**Student:** You claim that a rippled emitter passes more tunnel current than a flat one at the same voltage. But a cosine averages to zero. The crests gain field, the troughs lose it, and the mean should stay put.

**Lecturer:** The mean field stays put to first order in the ripple. The current is not linear in the field, so its mean need not. Let us fix the premises.

1. The emitter surface is $z=h(x)=a\cos\theta$, with $\theta=kx$ and $a>0$. The $z$ axis points into the oxide. A flat electrode lies at $z=d$, so $d$ is the mean oxide thickness.
2. Both electrodes are equipotentials: $\varphi=0$ on the emitter and $\varphi=V>0$ on the flat electrode. The oxide is uniform and free of charge.
3. $F=V/d$ is the magnitude of the field for a flat emitter at the same $V$ and $d$.
4. The local current density follows the Fowler–Nordheim law with the field magnitude $F_s$ at the emitter surface,
$$J=A\,F_s^2\,e^{-B/F_s},$$
where $A$ and $B$ do not depend on $x$.

The mean current density $\bar J$ is the current per projected area, and $J_0=AF^2e^{-B/F}$ is the flat value. I shall show that
$$\frac{\bar J}{J_0}\simeq I_0(X),\qquad X=\frac{B}{F}\,ka\coth(kd),$$
where $I_0$ is the modified Bessel function of order zero. The conditions will come out of the derivation.

## The field on the ripple

**Student:** Why should the thickness enter through a hyperbolic cotangent?

**Lecturer:** Write $\varphi=F\,u(x,z)$. Then $u$ obeys Laplace's equation, with $u=d$ at $z=d$ and $u=0$ at $z=h$. Without ripple, $u=z$. To first order in $a$, add a harmonic function that vanishes at $z=d$ and has the period of the ripple:
$$u=z+u_1,\qquad u_1=-a\cos\theta\,\frac{\sinh k(d-z)}{\sinh kd}.$$
At the emitter, the first-order part of $u$ is $h+u_1(x,0)=h-h=0$, as required.

The surface field follows from the gradient. Its $x$ component is of first order, so it enters the magnitude at second order. To first order,
$$\frac{F_s}{F}=\frac{\partial u}{\partial z}\bigg|_{z=0}=1+ka\coth(kd)\cos\theta .$$
Define
$$\varepsilon=ka\coth(kd),\qquad \beta=\frac{B}{F},\qquad X=\beta\varepsilon .$$
At the emitter, the ratio of the decaying mode's slope to its height has magnitude $k\coth(kd)$.

## Averaging the exponential

**Student:** Then put the field into the current law.

**Lecturer:** Let $F_s=F(1+\delta)$. The local exponent relative to the flat one is
$$\beta-\frac{\beta}{1+\delta}=\frac{\beta\delta}{1+\delta}=\beta\delta-\beta\delta^2+O(\beta\delta^3).$$
Keep the first-order part, $\beta\varepsilon\cos\theta=X\cos\theta$, and set the prefactor ratio $(1+\delta)^2$ to one for now. The average over a period is
$$\frac{\bar J}{J_0}\simeq\frac1{2\pi}\int_0^{2\pi}e^{X\cos\theta}\,d\theta .$$

Expand the exponential. Odd powers of the cosine average to zero, while
$$\frac1{2\pi}\int_0^{2\pi}\cos^{2n}\theta\,d\theta=\frac{(2n)!}{4^n(n!)^2}.$$
This is the middle binomial coefficient in the expansion of $\left[(e^{i\theta}+e^{-i\theta})/2\right]^{2n}$. Therefore
$$\frac{\bar J}{J_0}\simeq\sum_{n=0}^{\infty}\frac{X^{2n}}{(2n)!}\,\frac{(2n)!}{4^n(n!)^2}
=\sum_{n=0}^{\infty}\frac{(X/2)^{2n}}{(n!)^2}=I_0(X).$$

**Student:** And my cancelling crests and troughs?

**Lecturer:** Pair the points $\theta$ and $\pi-\theta$. Their mean contribution is $\cosh(X\cos\theta)\ge1$. The crest gains more current than the trough loses. The series begins as $1+X^2/4$, so the linear term cancels, as you said, but the quadratic term survives.

## Second-order terms

**Student:** You dropped second-order terms in the field, yet you multiply the field by $\beta$ inside an exponential. A small error times a large number need not be small.

**Lecturer:** So we must find those terms. Put $C=\coth(kd)$ and continue the potential to order $a^2$. At the actual surface,
$$u_1(x,h)=-h+kC\,h^2+O(a^3).$$
The next correction must cancel the remainder:
$$u_2(x,0)=-kC\,h^2=-\tfrac12 kCa^2(1+\cos2\theta).$$
The harmonic function with these values that vanishes at $z=d$ is
$$u_2=-\frac{kCa^2}{2}\left[\frac{d-z}{d}+\cos2\theta\,\frac{\sinh2k(d-z)}{\sinh2kd}\right].$$

Now evaluate the gradient at $z=h$. Through order $a^2$,
$$\frac{\partial u}{\partial z}=1+kCh-k^2h^2+\frac{kCa^2}{2}\left[\frac1d+2k\coth(2kd)\cos2\theta\right],$$
and, to first order, $\partial u/\partial x=ka\sin\theta$. The magnitude is $\partial u/\partial z+\tfrac12(\partial u/\partial x)^2$ through order $a^2$. With $\coth(2kd)=(C^2+1)/(2C)$, this gives $\delta=\varepsilon\cos\theta+f_2$, where
$$f_2=(ka)^2\left[-\cos^2\theta+\tfrac12\sin^2\theta+\frac{C}{2kd}+\frac{C^2+1}{2}\cos2\theta\right].$$

**Student:** That bracket could grow when the oxide is thin.

**Lecturer:** It can, but no faster than $C^2$. The first two terms together lie between $-1$ and $1/2$. Since $\tanh y\le y$ for $y\ge0$, we have $1/(kd)\le C$, so the third term is at most $C^2/2$. Since $C\ge1$, the last term has magnitude at most $C^2$. Altogether,
$$|f_2|\le(ka)^2\left(1+\tfrac12C^2+C^2\right)\le\tfrac52\,\varepsilon^2 .$$
The second-order part of the exponent is $\beta(f_2-\varepsilon^2\cos^2\theta)$. Its magnitude is at most $\tfrac72\beta\varepsilon^2$. At fixed $kd$, the following terms are of order $\beta\varepsilon^3$. Thus the first-order field suffices when
$$\varepsilon\ll1,\qquad \beta\varepsilon^2\ll1 .$$
These two conditions still allow $X=\beta\varepsilon$ to be of order one or larger.

**Student:** The law also has a squared field in front, and a rippled surface has more area.

**Lecturer:** To first order, the squared field multiplies the positive integrand by a factor between $(1-\varepsilon)^2$ and $(1+\varepsilon)^2$. The average therefore changes by a factor within the same limits. The area per projected area is $\sqrt{1+(ka)^2\sin^2\theta}$, which lies between $1$ and $1+\varepsilon^2/2$. Both factors tend to one with $\varepsilon$. Dropping them is what leading exponential order means here.

## The field along the barrier

**Student:** One more objection. The electron crosses a barrier of finite width. You use the field at its entrance, but the ripple's extra field fades with distance.

**Lecturer:** Then premise 4 needs its own condition. Take a barrier of height $\Phi$ above the emitter's Fermi level, an electron of charge magnitude $q$ at that level, and a tunnelling mass $m$. Neglect the image force, and let the electron tunnel along $z$. The semiclassical exponent is
$$S=\frac{2\sqrt{2m}}{\hbar}\int_h^{z_t}\sqrt{\Phi-q\varphi}\;dz,$$
where the root vanishes at the exit $z_t$. The transmission is $e^{-S}$ to exponential order.

For the flat emitter, the exit lies at $s=\Phi/(qF)$, which we take to be inside the oxide. Put $z=s(1-v^2)$. Then $\Phi-qFz=\Phi v^2$, and
$$S_0=\frac{2\sqrt{2m\Phi}}{\hbar}\,2s\int_0^1v^2\,dv
=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar qF}=\frac BF .$$
This identifies
$$B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar q}.$$

Now switch on the ripple to first order. Let $r(z)=\sinh k(d-z)/\sinh kd$, so the potential changes by $-Fh\,r(z)$. Moving the entrance from $0$ to $h$ removes $h\sqrt\Phi$ from the integral. Moving the exit contributes nothing at first order, because the integrand vanishes there. The changed barrier adds
$$\int_0^s\frac{qFh\,r}{2\sqrt{\Phi-qFz}}\,dz=h\sqrt\Phi\int_0^1r\,dv .$$
Together,
$$S_1=-\frac{2\sqrt{2m\Phi}}{\hbar}\,h\int_0^1(1-r)\,dv .$$
From $S_0$, the factor in front equals $3\beta/(2s)$. Hence
$$S_1=-\eta X\cos\theta,\qquad
\eta=\frac{3\tanh(kd)}{2ks}\int_0^1\left[1-r\big(s(1-v^2)\big)\right]dv .$$

**Student:** So the argument of the Bessel function is $\eta X$, not $X$.

**Lecturer:** At first order in the ripple, yes. The local law is recovered when $\eta X$ is close enough to $X$. To see when that happens, use $r(0)=1$, $r'(0)=-kC$ and $r''=k^2r$. Inside the oxide $0\le r\le1$, so $0\le r''\le k^2$. Taylor's theorem then gives
$$0\le r(z)-1+kCz\le\tfrac12k^2z^2 .$$
Insert this in $\eta$, with $\int_0^1(1-v^2)\,dv=2/3$ and $\int_0^1(1-v^2)^2dv=8/15$:
$$0\le1-\eta\le\tfrac25\,ks\tanh(kd).$$
The exponent therefore changes by at most $\tfrac25Xks\tanh(kd)$. For the surface-field formula it is enough that this quantity is small as well.

**Student:** State the result with all its conditions.

**Lecturer:** Under the four premises and the barrier model just used,
$$\boxed{\frac{\bar J}{J_0}\simeq I_0\!\left(\frac BF\,ka\coth(kd)\right)}$$
to leading exponential order, when
$$\varepsilon\ll1,\qquad \frac BF\,\varepsilon^2\ll1,\qquad \tfrac25\,X\,ks\tanh(kd)\ll1 .$$
The Bessel function is a factor multiplying the flat current. It is not an amount added to it.

## Oxidised polysilicon

**Student:** Put in a surface: oxidised polysilicon with a ripple of 1 nm and a period of 60 nm.

**Lecturer:** I take the ripple height from crest to trough, so $a=$ 0.500 nm. Let the model oxide have a mean thickness of 20 nm and carry 20 V. For the barrier, assume $\Phi=$ 3 eV and a tunnelling mass of 0.4 free-electron masses. The resulting gain belongs to this model.

| Quantity | Value |
|---|---:|
| $F=V/d$ | 1 V/nm |
| $k$ | 0.105 nm⁻¹ |
| $B$ | 22.4 V/nm |
| $\varepsilon=ka\coth(kd)$ | 0.0540 |
| $\beta=B/F$ | 22.4 |
| $X=\beta\varepsilon$ | 1.21 |
| $s=\Phi/(qF)$ | 3 nm |
| $\beta\varepsilon^2$ | 0.0654 |
| $\tfrac25Xks\tanh(kd)$ | 0.148 |

The gain is
$$\frac{\bar J}{J_0}\simeq I_0(X).$$
Its value is 1.40.

**Student:** And what do the terms you dropped do to that number?

**Lecturer:** Take the two checks separately. First, keep the surface-field law but restore $f_2$, the full exponent $\beta\delta/(1+\delta)$, the squared field and the area factor. Numerical averaging gives 1.43. Second, keep the leading exponential but follow the field along the barrier. Then $\eta=$ 0.889, and $I_0(\eta X)=$ 1.31. The surface-field gain exceeds this second value by 6.9 percent. In both checks the rippled emitter carries more mean current than the flat one at the same voltage.

How does the gain grow with the ripple height, and how far does each check move it? The plot keeps the period at 60 nm, the mean thickness at 20 nm, the voltage at 20 V and the barrier as assumed above. All three curves start at one and steepen as the ripple grows; restoring the dropped surface terms changes the gain only slightly, while following the field along the barrier lowers it visibly for the higher ripples.

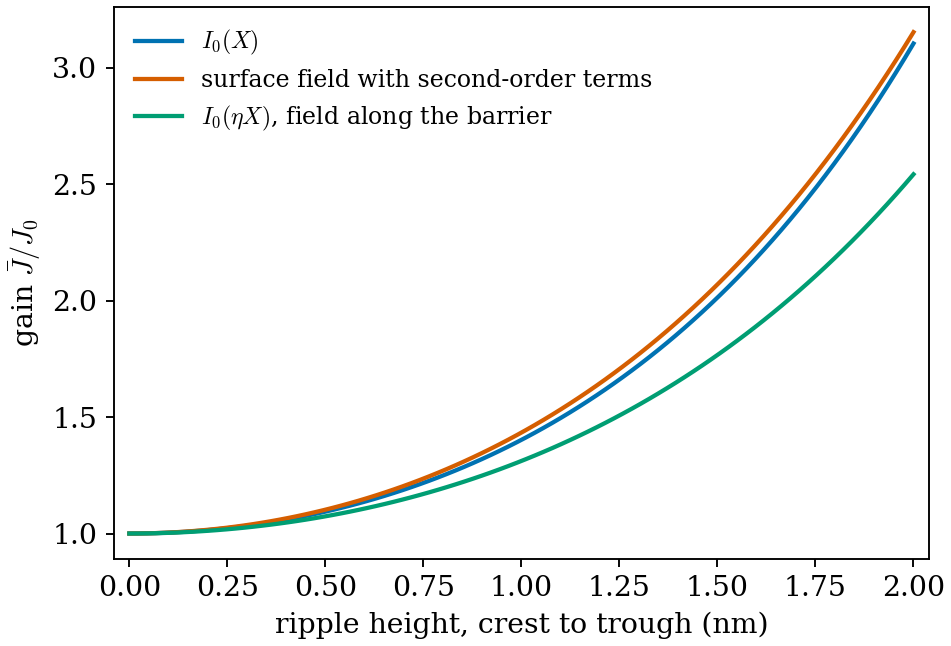

